\section*{Model and conventions}

I want the inner-sphere barrier of the self-exchange
\begin{equation}
\mathrm{ML}_n^{2+}+\mathrm{ML}_n^{3+}\longrightarrow \mathrm{ML}_n^{3+}+\mathrm{ML}_n^{2+}
\label{eq:exchange}
\end{equation}
when the two oxidation states have different force constants. Complex A starts as the 2+ ion and complex B as the 3+ ion. In each complex all $n$ bonds move together, so one length per complex is enough: $x$ for A and $y$ for B. The equilibrium lengths are $d_2$ and $d_3$, the breathing force constants per bond are $f_2>0$ and $f_3>0$, and I set $\Delta d=d_2-d_3>0$.

The nuclei are classical and the bonds harmonic. Electronic coupling, the solvent and the interaction between the complexes are left out of the energies. Before the electron moves, the energy is
\begin{equation}
V_R(x,y)=\frac n2\left[f_2(x-d_2)^2+f_3(y-d_3)^2\right],
\label{eq:VR}
\end{equation}
and afterwards the two complexes have changed roles:
\begin{equation}
V_P(x,y)=\frac n2\left[f_3(x-d_3)^2+f_2(y-d_2)^2\right].
\label{eq:VP}
\end{equation}
Both minima lie at zero, so the driving force vanishes. By $\Delta G^*_{\rm in}$ I mean the lowest value of $V_R$ on the set of points where $V_R=V_P$. The zero of energy is the reactant minimum.

For numbers I use a model of the hexaamminecobalt(II/III) couple with $n=6$. Its parameters are assumed: $\Delta d=$ 0.22 \AA, $f_2=$ 130 N\,m$^{-1}$ and $f_3=$ 250 N\,m$^{-1}$. The energies below are therefore those of the model.

\section*{First attempt (wrong)}

\textbf{This attempt ends in a wrong barrier.} I keep it because all its lines but one are sound.

The reactant minimum is $(d_2,d_3)$ and the product minimum is $(d_3,d_2)$. I join them by a straight line with a progress variable $s$ running from 0 to 1:
\begin{equation}
x=d_2-s\,\Delta d,\qquad y=d_3+s\,\Delta d .
\label{eq:path}
\end{equation}
Inserting this in \eqref{eq:VR} and \eqref{eq:VP} gives
\begin{equation}
V_R=\lambda_v s^2,\qquad V_P=\lambda_v(1-s)^2,\qquad
\lambda_v=\frac n2(f_2+f_3)\,\Delta d^2 .
\label{eq:parabolas}
\end{equation}
These are two parabolas of equal curvature. With the arithmetic mean $f_{\rm av}=(f_2+f_3)/2$ the prefactor reads $\lambda_v=n f_{\rm av}\Delta d^2$. The curves cross at $s=1/2$, at the height $\lambda_v/4$. I take this height as the barrier:
\begin{equation}
\Delta G^*_{\rm in}=\frac{\lambda_v}{4}=\frac n4 f_{\rm av}\,\Delta d^2
=\frac n8(f_2+f_3)\,\Delta d^2\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
For the cobalt model this gives 0.861 eV, which is the wrong answer.

\section*{The symptom}

I let the 3+ complex become very stiff, $f_3\to\infty$, at fixed $f_2$. Equation \eqref{eq:wrong} then sends the barrier to infinity. But there is a way across that costs a finite energy: I leave B at its length $d_3$ and compress A until it has the length $d_3$ too. At $x=y=d_3$ the two energies \eqref{eq:VR} and \eqref{eq:VP} are equal, and
\begin{equation}
V_R(d_3,d_3)=\frac n2 f_2\,\Delta d^2 ,
\label{eq:bound}
\end{equation}
whatever the value of $f_3$. The barrier is the lowest crossing, so it cannot lie above this one.

Comparing \eqref{eq:wrong} with \eqref{eq:bound}, I find that the attempt breaks the bound as soon as $f_3>3f_2$. At $f_3=5f_2$, for instance, it gives $\tfrac34 nf_2\Delta d^2$, while the bound is $\tfrac12 nf_2\Delta d^2$.

In the cobalt model $f_3$ is less than $3f_2$. The bound there is 1.18 eV, above the wrong barrier, so this test with the model's own numbers would have raised no alarm. The limit exposes the formula, and I still have to find the line that spoils it.

\section*{The faulty line}

The parabolas \eqref{eq:parabolas} are correct, and so is their crossing at $s=1/2$. The fault is the first equality in \eqref{eq:wrong}, where I took the crossing on the straight line for the lowest crossing in the plane of $x$ and $y$.

At $s=1/2$ both complexes have the midpoint length $(d_2+d_3)/2$. I now shorten both by the same amount $\delta$. The lengths stay equal, so $V_R=V_P$ still holds, and the energy becomes
\begin{equation}
V_R=\frac n2\left[(f_2+f_3)\left(\frac{\Delta d^2}{4}+\delta^2\right)-(f_3-f_2)\,\Delta d\,\delta\right].
\label{eq:shift}
\end{equation}
The term linear in $\delta$ vanishes for $f_2=f_3$ and for no other choice. When $f_3>f_2$, a small positive $\delta$ lowers the energy: the stiff complex is relieved at the expense of the soft one. When $f_3<f_2$, a small negative $\delta$ does so. The midpoint is thus a crossing, but for unequal force constants it is not the lowest.

This is how the arithmetic mean got in. At the midpoint both complexes are distorted by the same amount $\Delta d/2$, and equal distortions weight $f_2$ and $f_3$ equally.

\section*{Mended derivation}

This time I find all the crossings before I minimise. Subtracting \eqref{eq:VP} from \eqref{eq:VR} and factoring gives
\begin{equation}
V_R-V_P=\frac n2\,(x-y)\left[(f_2-f_3)(x+y)-2(f_2d_2-f_3d_3)\right].
\label{eq:factor}
\end{equation}
The crossings form two branches, one for each factor.

\textbf{Branch 1: equal lengths.} I set $x=y=d$, so that
\begin{equation}
V_R(d,d)=\frac n2\left[f_2(d-d_2)^2+f_3(d-d_3)^2\right].
\end{equation}
The derivative vanishes when $f_2(d_2-d)=f_3(d-d_3)$, which is a balance of forces. Hence
\begin{equation}
d^*=\frac{f_2d_2+f_3d_3}{f_2+f_3},
\label{eq:dstar}
\end{equation}
and the second derivative $n(f_2+f_3)$ is positive, so this is a minimum. The two distortions are
\begin{equation}
d_2-d^*=\frac{f_3\,\Delta d}{f_2+f_3},\qquad
d^*-d_3=\frac{f_2\,\Delta d}{f_2+f_3}.
\label{eq:distortions}
\end{equation}
Putting them into the energy, I get
\begin{equation}
V_R(d^*,d^*)=\frac n2\,\frac{f_2f_3^2+f_3f_2^2}{(f_2+f_3)^2}\,\Delta d^2
=\frac{n f_2f_3\,\Delta d^2}{2(f_2+f_3)} .
\label{eq:branch1}
\end{equation}

\textbf{Branch 2: fixed sum.} For $f_2\neq f_3$ the bracket in \eqref{eq:factor} can vanish as well. With $u=x-d_2$ and $v=y-d_3$ this condition becomes
\begin{equation}
u+v=\frac{f_2+f_3}{f_2-f_3}\,\Delta d .
\end{equation}
Minimising $\frac n2(f_2u^2+f_3v^2)$ at fixed $u+v$ requires $f_2u=f_3v$. This gives $u=f_3\Delta d/(f_2-f_3)$ and $v=f_2\Delta d/(f_2-f_3)$, with the energy
\begin{equation}
V_R^{(2)}=\frac{n f_2f_3(f_2+f_3)\,\Delta d^2}{2(f_2-f_3)^2}
=\left(\frac{f_2+f_3}{f_2-f_3}\right)^2V_R(d^*,d^*) .
\label{eq:branch2}
\end{equation}
The squared factor exceeds 1 because both force constants are positive. Branch 2 therefore lies higher, and for $f_2=f_3$ it does not exist, since the bracket is then the nonzero constant $-2f_2\Delta d$.

The lowest crossing is on branch 1, and the barrier is
\begin{equation}
\boxed{\;\Delta G^*_{\rm in}=\frac{n f_2f_3\,\Delta d^2}{2(f_2+f_3)}\;}
\label{eq:right}
\end{equation}
In the form of the quarter rule this reads
\begin{equation}
4\,\Delta G^*_{\rm in}=n f_{\rm red}\,\Delta d^2,\qquad
f_{\rm red}=\frac{2f_2f_3}{f_2+f_3}.
\label{eq:fred}
\end{equation}
The thermal barrier contains the harmonic mean of the force constants.

I repeat the test that the attempt failed. For $f_3\to\infty$ equation \eqref{eq:right} tends to $\frac n2f_2\Delta d^2$, which is the bound \eqref{eq:bound}. At $f_3=5f_2$ it gives $\tfrac5{12}nf_2\Delta d^2$, below the bound.

The wrong barrier climbs in a straight line through the bound at $f_3=3f_2$, while the mended one stays below the bound and flattens towards it. Both are plotted against $f_3$, with $n=$ 6, $f_2=$ 130 N\,m$^{-1}$ and $\Delta d=$ 0.22 \AA\ held fixed. The two curves touch at $f_3=f_2$, and everywhere else the wrong one lies higher.

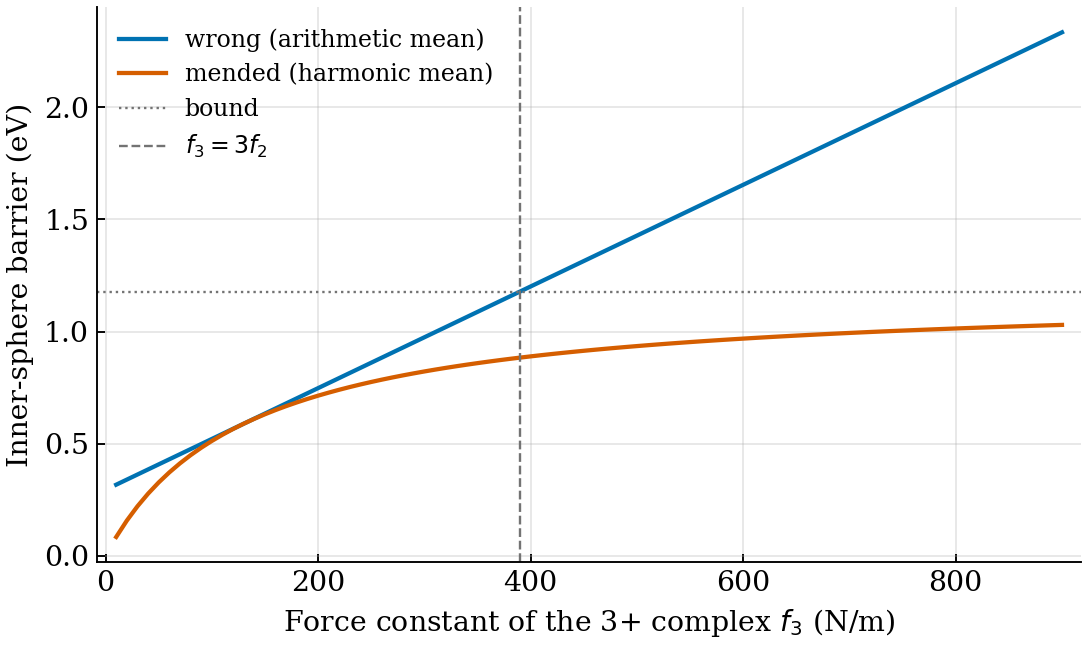

\section*{Where the arithmetic mean belongs}

The quantity $\lambda_v$ has a meaning of its own. If the electron moves while both complexes keep their reactant lengths, the energy rises from zero to
\begin{equation}
V_P(d_2,d_3)=\frac n2(f_2+f_3)\,\Delta d^2=\lambda_v .
\end{equation}
This is the vertical energy. Each complex is then displaced by the full $\Delta d$, so the two force constants enter with equal weight. The vertical energy and four times the thermal barrier differ by
\begin{equation}
\lambda_v-4\,\Delta G^*_{\rm in}=\frac{n(f_2-f_3)^2}{2(f_2+f_3)}\,\Delta d^2\ \ge 0 ,
\label{eq:gap}
\end{equation}
with equality when $f_2=f_3$. So $4\Delta G^*_{\rm in}$ never exceeds the vertical energy, and dividing the latter by four gives the barrier when the force constants are equal.

\section*{Size of the error in the cobalt model}

With the asymmetry $\epsilon=(f_3-f_2)/(f_3+f_2)$, the wrong and the mended barrier are related by
\begin{equation}
\Delta G^*_{\rm in}=(1-\epsilon^2)\,\Delta G^*_{\rm wrong}.
\label{eq:eps}
\end{equation}
The error is of second order in the asymmetry, and it has the same sign whichever complex is stiffer: the slip makes the barrier too high. For the assumed force constants $\epsilon=$ 0.316. The two routes compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
 & wrong & mended \\
\hline
mean force constant (N\,m$^{-1}$) & 190 & 171 \\
common length above $d_3$ (\AA) & 0.110 & 0.0753 \\
barrier (eV) & 0.861 & 0.775 \\
\hline
\end{tabular}
\end{center}

The wrong barrier is too high by 85.9 meV, or 11.1\% of the mended value. The same amount follows from \eqref{eq:shift}: its minimum lies at
\begin{equation}
\delta^*=\frac{f_3-f_2}{2(f_2+f_3)}\,\Delta d ,
\end{equation}
here 0.0347 \AA, and the energy gained by moving there from the midpoint is
\begin{equation}
\Delta G^*_{\rm wrong}-\Delta G^*_{\rm in}=\frac{n(f_3-f_2)^2}{8(f_2+f_3)}\,\Delta d^2 .
\label{eq:error}
\end{equation}

In the Boltzmann factor $\exp(-\Delta G^*_{\rm in}/k_BT)$ the error is exponentiated. At 300 K the wrong barrier makes this factor too small by a factor of 27.7. A rate constant proportional to it, with the prefactor held fixed, is too small by the same factor.

The distortions \eqref{eq:distortions} also show who pays for the crossing. The 2+ complex carries the fraction $f_3/(f_2+f_3)$ of the barrier, which is 65.8\% here. The softer complex is distorted further and stores more of the energy, and the arithmetic mean had denied it that larger share of the distortion.